On silicon-doped GaAs(001), scanning tunnelling microscopy shows more kinks in the rows of missing atoms as the doping rises, in numbers that fit one accepted electron per kink. It is tempting to conclude that the sideways step itself takes the electron. Electron counting says otherwise: a sideways shift of the trench need not cost a single electron.

The surface is the β2 form of the 2×4 reconstruction. It has two As dimers on top and, between neighbouring dimer pairs, a trench where a row of second-layer Ga atoms is missing. A third As dimer forms at the trench floor over every second missing atom.

**Derivation.** In GaAs, each bond between Ga and As receives $3/4$ electron from Ga and $5/4$ from As, which makes the required 2. Removing one Ga atom from the trench row therefore leaves two open As orbitals holding $2\times 5/4 = 5/2$ electrons. They can close in two ways:

- as a dimer bond, which needs 2 electrons and leaves $1/2$ over;
- as two lone pairs, which need 4 electrons and lack $3/2$.

For $M$ missing Ga atoms and $D$ trench dimers, the trench lacks

$$\tfrac32(M-D)-\tfrac12 D=\tfrac32 M-2D .$$

The rest of the surface pays part of this. For every two missing atoms, four empty Ga orbitals release 3 electrons and the two top dimers take 2 of them. One is left, or $M/2$ in total. The number of electrons that the surface must accept from elsewhere to fill all its bonds and lone pairs is then

$$A=\left(\tfrac32 M-2D\right)-\tfrac12 M=M-2D .$$

The path of the trench does not appear. A shift sideways and back keeps $M$, the number of Ga atoms and the four Ga neighbours of each top dimer. If it also keeps $D$, it is neutral. ∎

**Test.** The drawing is a bonding scheme seen from above, with the top dimers left out.

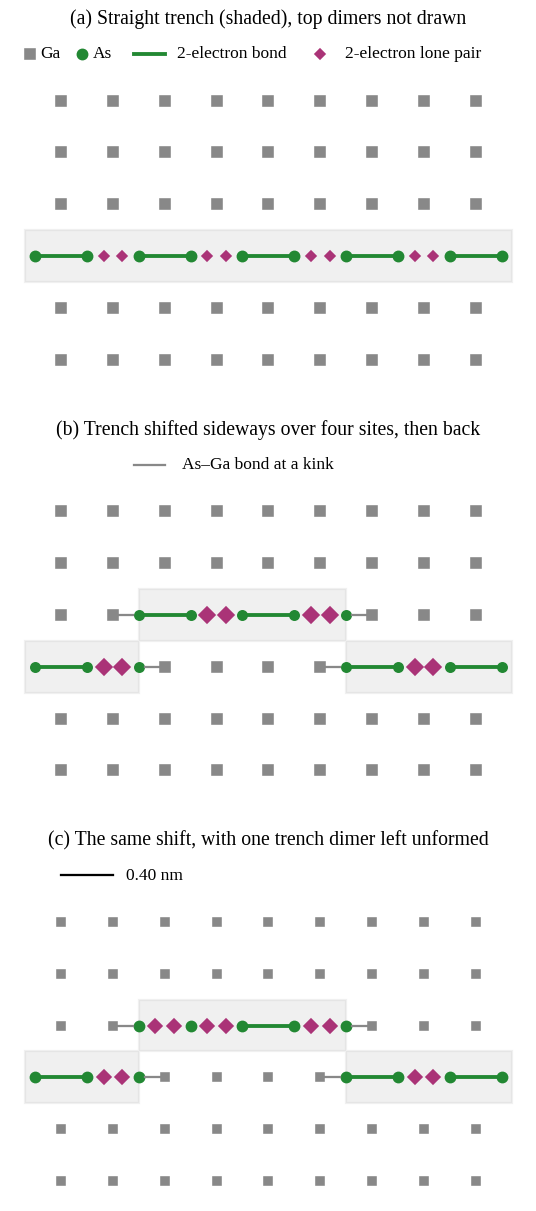

The pattern repeats every two columns, so leave out the last column on the right, whose dimer begins a new repeat. That gives $M=8$ in every panel. Count the green bars in (a) and put the number into the formula: $A=0$. Now go straight down to (b). Some bars have moved up a row, but each keeps its horizontal position, and none is lost. Again $A=0$, with two kinks present.

The left-hand kink in (b) shows how this works. Two As atoms sit one above the other, each tied to a Ga atom by a thin grey line. That line is an ordinary As–Ga bond, already paid for. Each atom has one orbital left: the upper one uses it for a dimer bond, the lower one for a lone pair. In (a), a single As atom in the same column position does both jobs. The kink has divided the work between two atoms without adding to it.

In (c), find the bar that has gone. Two diamonds stand in its place, so a demand for 2 electrons has become a demand for 4. The formula agrees: $D$ falls by one and $A$ rises from 0 to 2. Shared between the two kinks, that is one electron each, just what a single-electron acceptor kink would require.

But the formula credits those electrons to the lost dimer. Erase any one bar from the straight trench in (a), and $A$ rises by the same 2. If real kinks do act as acceptors in this way, something other than electron counting must make dimers fail there rather than elsewhere, such as the energy of the defect. The count also assumes that the dimer pairing stays in phase across the shift, as drawn; a kink at which the pairing slips by one site is a different defect and needs its own count.